# The folded expansion: limits and scaling

## Notes on the derivation of the fold series

**1. The degenerate model space and its Q-box.** Let $H=H_0+V$, with both parts Hermitian, act on a space of finite dimension. The projector $P$ on the model space commutes with $H_0$, its complement is $Q=1-P$, and $PH_0P=E_0P$. The energy $E_0$ lies at a distance $d>0$ from the spectrum of $QHQ$; this spectrum and all resolvents refer to the $Q$ space. For $E$ outside that spectrum, the $Q$ part of $H\psi=E\psi$ gives $Q\psi=(E-QHQ)^{-1}QVP\psi$. The $P$ part then becomes Löwdin's equation,

$$[E_0+\hat Q(E)]P\psi=E\,P\psi,\qquad \hat Q(E)=PVP+PVQ\,(E-QHQ)^{-1}QVP. \tag{1}$$

The Q-box $\hat Q(E)$ is the self-energy of the model space. With $G=(E_0-QHQ)^{-1}$, its Taylor coefficients $Q_m=\frac{1}{m!}\,d^m\hat Q/dE^m$ at $E_0$, called boxes below, are

$$Q_0=PVP+PVQ\,G\,QVP,\qquad Q_m=(-1)^m\,PVQ\,G^{m+1}QVP\quad(m\ge1). \tag{2}$$

**2. An energy-independent effective interaction.** In (1) each eigenvalue has its own operator. To obtain one operator for all, choose $\dim P$ orthonormal eigenvectors whose projections $P\psi$ are linearly independent, and define $\omega=Q\omega P$ by $Q\psi=\omega P\psi$ for each of them. The Bloch interaction

$$R\equiv V_{\rm eff}=PVP+PVQ\,\omega$$

then satisfies $RP\psi=(E-E_0)P\psi$. In the $Q$ part of the Schrödinger equation, $E$ can therefore be replaced by $E_0+R$ acting on $P\psi$, which gives

$$\omega=G\,QVP-G\,\omega R. \tag{3}$$

Substituting (3) into itself $k$ times leaves a remainder $(-G)^{k+1}\omega R^{k+1}$. It tends to zero if each chosen level has $|E-E_0|<d$. Under that condition $\omega=\sum_m(-1)^mG^{m+1}QVP\,R^m$, and by (2)

$$R=\sum_{m=0}^{\infty}Q_mR^m. \tag{4}$$

The powers of $R$ stand on the right. There they act on $P\psi$, turn into $(E-E_0)^m$, and restore the Taylor series of (1).

**3. The rule that generates the fold series.** Attach a counting factor $t$ to each box and solve $R=t\sum_mQ_mR^m$ in powers of $t$. The coefficient of $t^{n+1}$ is the term with $n$ folds, $F_n$, and the fold series is $\sum_nF_n$:

$$F_0=Q_0,\qquad F_1=Q_1Q_0,\qquad F_2=Q_2Q_0Q_0+Q_1Q_1Q_0,$$

$$F_3=Q_3Q_0^3+Q_2(Q_0F_1+F_1Q_0)+Q_1F_2. \tag{5}$$

By induction, each product in $F_n$ contains $n+1$ boxes, has indices that add up to $n$, and ends in $Q_0$.

**4. Folds and orders of $V$ are counted differently.** Suppose that $G_0=Q(E_0-H_0)^{-1}Q$ exists. Then $G=G_0+G_0VG_0+\dots$, so each box contains many orders of $V$, and $Q_1=-PVG_0^2VP+O(V^3)$. Collecting the third order gives

$$R^{(3)}=PVG_0VG_0VP-PVG_0^2VP\,VP.$$

If $PVP=0$, the first fold enters one order later:

$$R^{(4)}=PVG_0VG_0VG_0VP-PVG_0^2VP\,VG_0VP.$$

Both subtracted terms come from $Q_1Q_0$. For a single state $\psi_0$ with first-order correction $\psi_1=G_0V\psi_0$, they are the Rayleigh–Schrödinger renormalisation terms $-E^{(1)}\langle\psi_1|\psi_1\rangle$ and $-E^{(2)}\langle\psi_1|\psi_1\rangle$. Counting boxes shows that $F_n$ with $n\ge1$ is of order $V^{n+2}$ or higher, and of order $V^{2n+2}$ or higher if $PVP=0$.

## Notes on the size of the terms

**5. Two ratios bound the series.** The box $Q_m$ has the dimension $(\text{energy})^{1-m}$. Thus $Q_1$ is a pure number, and the index rule of note 3 makes each $F_n$ an energy. With operator norms, define

$$\bar x=\frac{\|PVP\|}{d},\qquad \bar\lambda=\frac{\|QVP\|^2}{d^2}.$$

Since $\|G\|=1/d$, equation (2) gives $\|Q_0\|\le d(\bar x+\bar\lambda)$ and $\|Q_m\|\le\bar\lambda\,d^{1-m}$ for $m\ge1$. Replacing each box by its bound produces a majorant $d\,\bar y(t)$ of the fold series, where

$$\bar y=t\left[\bar x+\frac{\bar\lambda}{1-\bar y}\right],\qquad \bar y=\tfrac12\left[1+t\bar x-\sqrt{(1-t\bar x)^2-4t\bar\lambda}\right].$$

The zeros of the radicand are positive, and they lie beyond $t=1$ when $\bar x+2\sqrt{\bar\lambda}<1$. A sufficient condition for convergence is therefore

$$\|PVP\|+2\|QVP\|<d. \tag{6}$$

It also gives $\bar y(1)<1$, so the sum has $\|R\|<d$ and solves (4).

**6. The size of the non-Hermitian part.** The chosen eigenvectors are orthonormal, so their projections are orthonormal in the metric $N=P+\omega^\dagger\omega$. It follows that $NR=R^\dagger N$, and that $N^{1/2}RN^{-1/2}$ is Hermitian. The leading term of $\omega$ gives $N=P-Q_1+\dots$. Up to products of three or more boxes,

$$R-R^\dagger=[Q_1,Q_0],\qquad N^{1/2}RN^{-1/2}=Q_0+\tfrac12(Q_1Q_0+Q_0Q_1).$$

The commutator has a norm of at most $2d\bar\lambda(\bar x+\bar\lambda)$, twice the bound on the first fold. For a one-dimensional model space it vanishes, and differentiation of (1) gives $\hat Q'(E)=-\omega^\dagger\omega$. The weight of the model state in the normalised eigenvector is then

$$Z=\frac{1}{1+\omega^\dagger\omega}=\frac{1}{1-\hat Q'(E)}. \tag{7}$$

## Notes on a valence electron and its core

**7. Core polarisation in a sodium-like model.** One electron moves outside a closed core, and spin is omitted. The core has a spherical ground state $|0\rangle$ and three odd-parity states $|1_i\rangle$, $i=x,y,z$, at excitation energy $\Omega$. Its dipole operator has the elements $\langle1_i|D_j|0\rangle=D\delta_{ij}$. The static polarisability is then $2D^2/\Omega\equiv4\pi\varepsilon_0\alpha_c$, which defines the polarisability volume $\alpha_c$. The electron, of charge $-e$, couples to the core through $-\mathbf D\cdot\boldsymbol{\mathcal E}$, with a field softened inside a radius $r_c$:

$$\boldsymbol{\mathcal E}=\frac{e}{4\pi\varepsilon_0}\,\frac{\mathbf r}{(r^2+r_c^2)^{3/2}}.$$

The valence space consists of a nodeless 3s orbital $|s\rangle$, with radial density proportional to $r^6e^{-2r/a}$, and three orbitals $|p_i\rangle\propto\mathcal E_i|s\rangle$, placed at an energy $\delta>0$ above it. The model state is $|s,0\rangle$, with unperturbed energy $E_0$. The perturbation also contains a static shift $u$ of this state.

The dipole coupling takes $|s,0\rangle$ to $3^{-1/2}\sum_i|p_i,1_i\rangle$. By parity and rotational symmetry it takes that state back to $|s,0\rangle$, so the two span an invariant subspace, to which $H$ is now restricted. Their coupling $g$, made positive by a choice of phase, obeys $g^2=D^2\langle s|\mathcal E^2|s\rangle=U\Omega$, where

$$U=\frac{\alpha_ce^2}{8\pi\varepsilon_0a^4}\,J(\kappa),\qquad J(\kappa)=\frac{8}{45}\int_0^\infty\frac{z^8e^{-2z}}{(z^2+\kappa^2)^3}\,dz, \tag{8}$$

with $z=r/a$ and $\kappa=r_c/a$. The gap is $d=\Delta=\Omega+\delta$, and

$$H-E_0=\begin{pmatrix}u&g\\ g&\Delta\end{pmatrix},\qquad \hat Q(E)=u+\frac{g^2}{E-E_0-\Delta}.$$

Three energies leave two ratios, $x=u/\Delta$ and $\lambda=g^2/\Delta^2$. The boxes are $Q_0=\Delta(x-\lambda)$ and $Q_m=-\lambda\Delta^{1-m}$ for $m\ge1$. With $y=R/\Delta$, the equation of note 3 and its solution that vanishes at $t=0$ are

$$y=t\left[x-\frac{\lambda}{1-y}\right],\qquad y=\tfrac12\left[1+tx-\sqrt{(1-tx)^2+4t\lambda}\right]. \tag{9}$$

At $t=1$ this is the lower eigenvalue of $(H-E_0)/\Delta$.

**8. Weak and strong coupling: the two ends of $\lambda$.** Set $u=0$. Equations (7) and (9) give

$$y=\tfrac12\left(1-\sqrt{1+4\lambda}\right),\qquad Z=\tfrac12\left(1+\frac{1}{\sqrt{1+4\lambda}}\right). \tag{10}$$

For small $\lambda$ the binomial series yields

$$y=\sum_{n\ge0}C_n(-\lambda)^{n+1}=-\lambda+\lambda^2-2\lambda^3+5\lambda^4-\dots,\qquad Z=1-\lambda+3\lambda^2-\dots,$$

where $C_n=\binom{2n}{n}/(n+1)$ are the Catalan numbers. Each product in $F_n$ equals $\Delta(-\lambda)^{n+1}$, so $C_n$ counts these products: there are 1, 1, 2 and 5 in (5). The first fold reduces the shift by the fraction $\lambda$, which to this order is the probability $1-Z$ of finding the core excited.

Successive terms alternate in sign, with

$$\left|\frac{F_{n+1}}{F_n}\right|=\lambda\,\frac{4n+2}{n+2}<4\lambda.$$

For $\lambda<1/4$ they decrease to zero, and the error of a partial sum is smaller than the first omitted term.

For large $\lambda$, expansion of (10) in $\lambda^{-1/2}$ gives

$$y=-\sqrt\lambda+\frac12-\frac{1}{8\sqrt\lambda}+\dots,\qquad Z=\frac12+\frac{1}{4\sqrt\lambda}+\dots$$

The shift passes from $-g^2/\Delta$ to $-g$, and the two states end with equal weights. The leading terms $-\lambda$ and $-\sqrt\lambda$ cross at $\lambda=1$.

**9. Three sums have three thresholds of convergence.** Keep $u=0$.

- *The fold series* has the radius $\lambda=1/4$, by the ratio in note 8. The singularity responsible is at $\lambda=-1/4$, where the two eigenvalues coincide for the imaginary coupling $g=\pm i\Delta/2$. The level itself is smooth at $\lambda=+1/4$.
- *The chain of first derivatives*, $Q_0+Q_1Q_0+Q_1^2Q_0+\dots$, converges for $\lambda<1$ to $Q_0/(1-Q_1)=-\Delta\lambda/(1+\lambda)$. This closed form exceeds $R$ by $\Delta\lambda^3+O(\lambda^4)$, because it lacks $Q_2Q_0Q_0$. At large $\lambda$ it tends to $-\Delta$, whereas $R$ approaches $-g$.
- *The sum in (4)*, evaluated at the solution $R$, is geometric with ratio $y$. It converges for $|y|<1$, which by (10) means $\lambda<2$.

For $1/4<\lambda<2$, equation (4) thus holds although its expansion in folds diverges. The unexpanded iteration $R_{k+1}=\hat Q(E_0+R_k)$ has the slope $\hat Q'(E)=-|y|/(1+|y|)$ at the solution, so it converges locally for every $\lambda$. The error shrinks per step by a factor that approaches $\lambda$ at weak coupling and $1-\lambda^{-1/2}$ at strong coupling.

The threshold $\lambda=1/4$ of the fold series shows when its partial sums at $u=0$ are plotted against $\lambda$, together with the exact shift (10) and the chain of first derivatives. Below the threshold the sum through $F_8$ follows the level more closely than the sum through $F_2$, but beyond it the longer sum turns away steeply and soon becomes the worse of the two. The level itself passes smoothly through $\lambda=1/4$, and the chain stays slightly above it over the range shown.

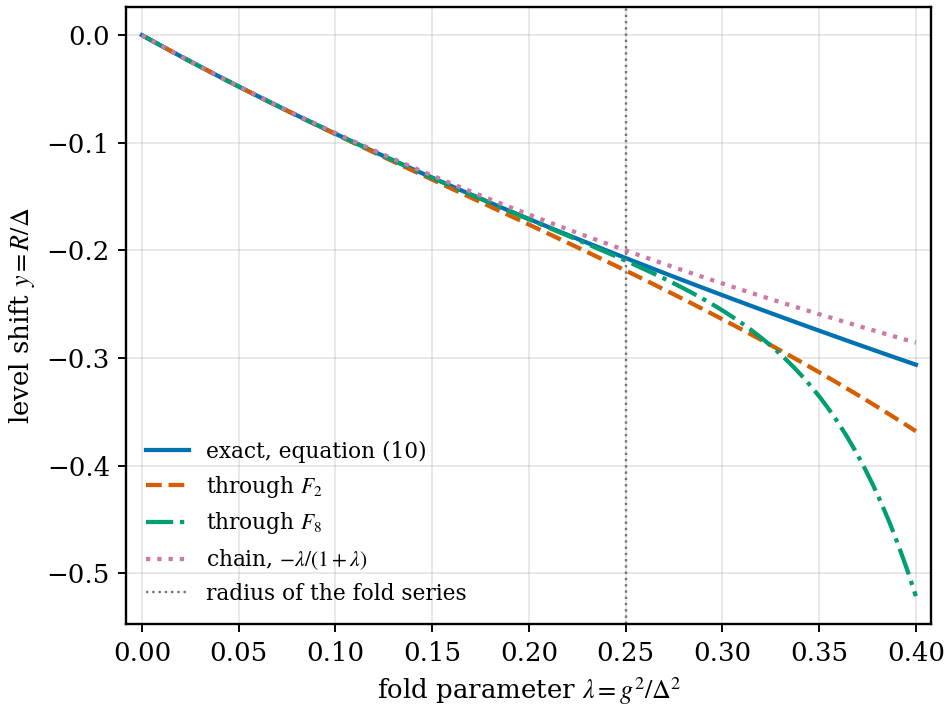

The table gives shifts in units of $\Delta$, with partial sums on both sides of $\lambda=1/4$.

| $\lambda$ | $y$ from (10) | Through $F_2$ | Through $F_8$ | $-\lambda/(1+\lambda)$ |
|---|---|---|---|---|
| 1/10 | −0.09161 | −0.09200 | −0.09161 | −0.09091 |
| 1/5 | −0.1708 | −0.1760 | −0.1711 | −0.1667 |
| 1/2 | −0.3660 | −0.5000 | −2.117 | −0.3333 |

**10. Small and large static shift.** For small $x$, equation (9) gives $y=y|_{x=0}+Zx+O(x^2)$, with $Z$ from (10). A static shift is thus reduced by the weight of the model state. For $|1-x|\gg2\sqrt\lambda$, the eigenvalue belonging mainly to that state is

$$y=x-\frac{\lambda}{1-x}+\frac{\lambda^2}{(1-x)^3}+\dots$$

It is the lower eigenvalue for $x<1$ and the upper one for $x>1$. The crossover lies at $u=\Delta$, where the splitting has its minimum $2g$ and $Z=1/2$.

To find where the fold series converges, factor the radicand of (9) as $(1-\rho_+t)(1-\rho_-t)$, with

$$\rho_\pm=-\left(\sqrt\lambda\pm\sqrt{\lambda-x}\right)^2.$$

For $x>\lambda$ both factors have $|\rho_\pm|=x$. For $x<\lambda$ the larger modulus is $(\sqrt\lambda+\sqrt{\lambda-x})^2$. At $x=\lambda$ the box $Q_0$ vanishes, and each $F_n$ with it. Apart from that case, requiring both moduli to be below 1 gives a triangle in the $(u,g)$ plane:

$$|u|<\Delta,\qquad 2g<\Delta+u. \tag{11}$$

For $u\le0$ this coincides with (6), so the factor 2 in that general bound cannot be lowered.

The Rayleigh–Schrödinger series follows instead from $V\to sV$, which gives the radicand $(1-sx)^2+4s^2\lambda$. Its zeros are at $1/s=x\pm2i\sqrt\lambda$, so this series converges in the half-disc

$$u^2+4g^2<\Delta^2. \tag{12}$$

For $0<u<\Delta$ the ordering by folds admits the larger coupling; for $-\Delta<u<0$ the ordering by powers of $V$ does. Moving $u$ into $H_0$ changes the gap to $|\Delta-u|$ and makes the two series identical, with the condition $2g<|\Delta-u|$.

**11. Fast and slow cores.** Set $u=0$ and vary $\Omega$ at fixed $U$ and $\delta$, which keeps the polarisability fixed. The added binding $B=-R$ obeys

$$B\,(\Omega+\delta+B)=U\Omega. \tag{13}$$

For a fast core, $\Omega\gg\delta+U$, iteration of (13) gives

$$B=U\left[1-\frac{\delta+U}{\Omega}+O(\Omega^{-2})\right]. \tag{14}$$

By (8), the leading shift $-U$ is the expectation value of the local potential $-\alpha_ce^2r^2/[8\pi\varepsilon_0(r^2+r_c^2)^3]$, which falls as $r^{-4}$ for $r\gg r_c$. The correction $\delta/\Omega$ is already present in $Q_0=-U\Omega/(\Omega+\delta)$, while $U/\Omega$ comes from the first fold. Their ratio $U/\delta$ does not depend on $\Omega$. The folds vanish in this limit although $g=\sqrt{U\Omega}$ grows, because the gap grows faster.

For a slow core, $\Omega\ll\delta^2/(\delta+U)$,

$$B=\frac{U\Omega}{\delta}\left[1-\frac{\Omega(\delta+U)}{\delta^2}+O(\Omega^2)\right].$$

The crossover, defined by $B=U/2$, lies at $\Omega=\delta+U/2$.

The fold parameter $\lambda=U\Omega/(\Omega+\delta)^2$ vanishes at both ends and has its maximum $U/(4\delta)$ at $\Omega=\delta$. If $U<\delta$, the fold series therefore converges for every $\Omega$. If $U>\delta$, it diverges between the two solutions of $\lambda=1/4$,

$$\Omega_\pm=\left(\sqrt U\pm\sqrt{U-\delta}\right)^2.$$

**12. The cutoff $r_c$: diffuse and compact orbitals.** For small $\kappa$, write the rational factor in (8) as

$$\frac{z^8}{(z^2+\kappa^2)^3}=z^2-3\kappa^2+\kappa^4\,\frac{6z^4+8\kappa^2z^2+3\kappa^4}{(z^2+\kappa^2)^3}.$$

The last term is positive and has the integral $35\pi\kappa^3/16$ over $z>0$, so it contributes $O(\kappa^3)$ to $J$. For large $\kappa$, expand the denominator and use the moments $\langle z^2\rangle=14$ and $\langle z^4\rangle=315$ of the normalised density $\frac{8}{45}z^6e^{-2z}$. The two limits are

$$J=\frac{2}{45}\left[1-6\kappa^2+O(\kappa^3)\right],\qquad J=\frac{14}{\kappa^6}\left[1-\frac{135}{2\kappa^2}+O(\kappa^{-4})\right].$$

The leading terms cross at $\kappa=315^{1/6}$, or 2.61. With $u=0$ and with $\alpha_c$, $r_c$, $\Omega$ and $\delta$ fixed, a diffuse orbital has $\lambda\propto a^{-4}$ and hence $F_n\propto a^{-4(n+1)}$. A compact orbital has $\lambda\propto a^2$, since the softened field vanishes at the origin. In both limits the folds become small relative to $Q_0$.

## Notes on the numbers

**13. The shift of the valence level, term by term.** Take $u=0$ and the following assumed parameters: $\alpha_c$ = 0.15 Å³, $a$ = 0.6 Å, $r_c$ = 0.5 Å, $\Omega$ = 35 eV and $\delta$ = 5 eV. All results below belong to this sodium-like model.

Here $\kappa$ = 0.833. This is below the crossover of note 12, but $6\kappa^2>1$, so the two-term form of $J$ would be negative. Quadrature of (8) gives $J$ = 0.0170, which is 0.384 of its value without a cutoff. Then $U$ = 0.142 eV, $g$ = 2.23 eV, $\Delta$ = 40 eV and $\lambda$ = 0.00311.

| Term | Formula | Value in meV |
|---|---|---|
| $F_0$ | $-\Delta\lambda$ | -124.2985 |
| $F_1$ | $\Delta\lambda^2$ | 0.3863 |
| $F_2$ | $-2\Delta\lambda^3$ | -0.0024 |
| $R$ | $\Delta y$ from (10) | -123.9146 |

By note 8, the sum through two folds differs from $R$ by less than $F_3$ = 1.86 × 10⁻⁵ meV. The model state has the weight $Z$ = 0.99692.

**14. How far away the crossovers are.** Since $\lambda\propto\alpha_c$, the thresholds $\lambda=1/4$, 1 and 2 of note 9 would require polarisability volumes of 12.1, 48.3 and 96.5 Å³, with the other parameters unchanged.

A static shift keeps the fold series inside the triangle (11) if it lies between −35.5 eV and 40 eV. The half-disc (12) allows $|u|$ up to 39.75 eV.

The core excitation energy lies above the crossover $\delta+U/2$ = 5.07 eV, on the fast side. The static potential alone gives a binding of 142.1 meV, equation (14) with its first correction gives 121.2 meV, and the root of (13) is 123.9 meV. Within the correction in (14), the fold contributes $U/\delta$ = 0.0284 times as much as the valence excitation energy does. The fold parameter cannot exceed $U/(4\delta)$ = 0.00710 as $\Omega$ varies. Because $U<\delta$, this maximum is below $1/4$, and the fold series of this model with $u=0$ converges for every core excitation energy.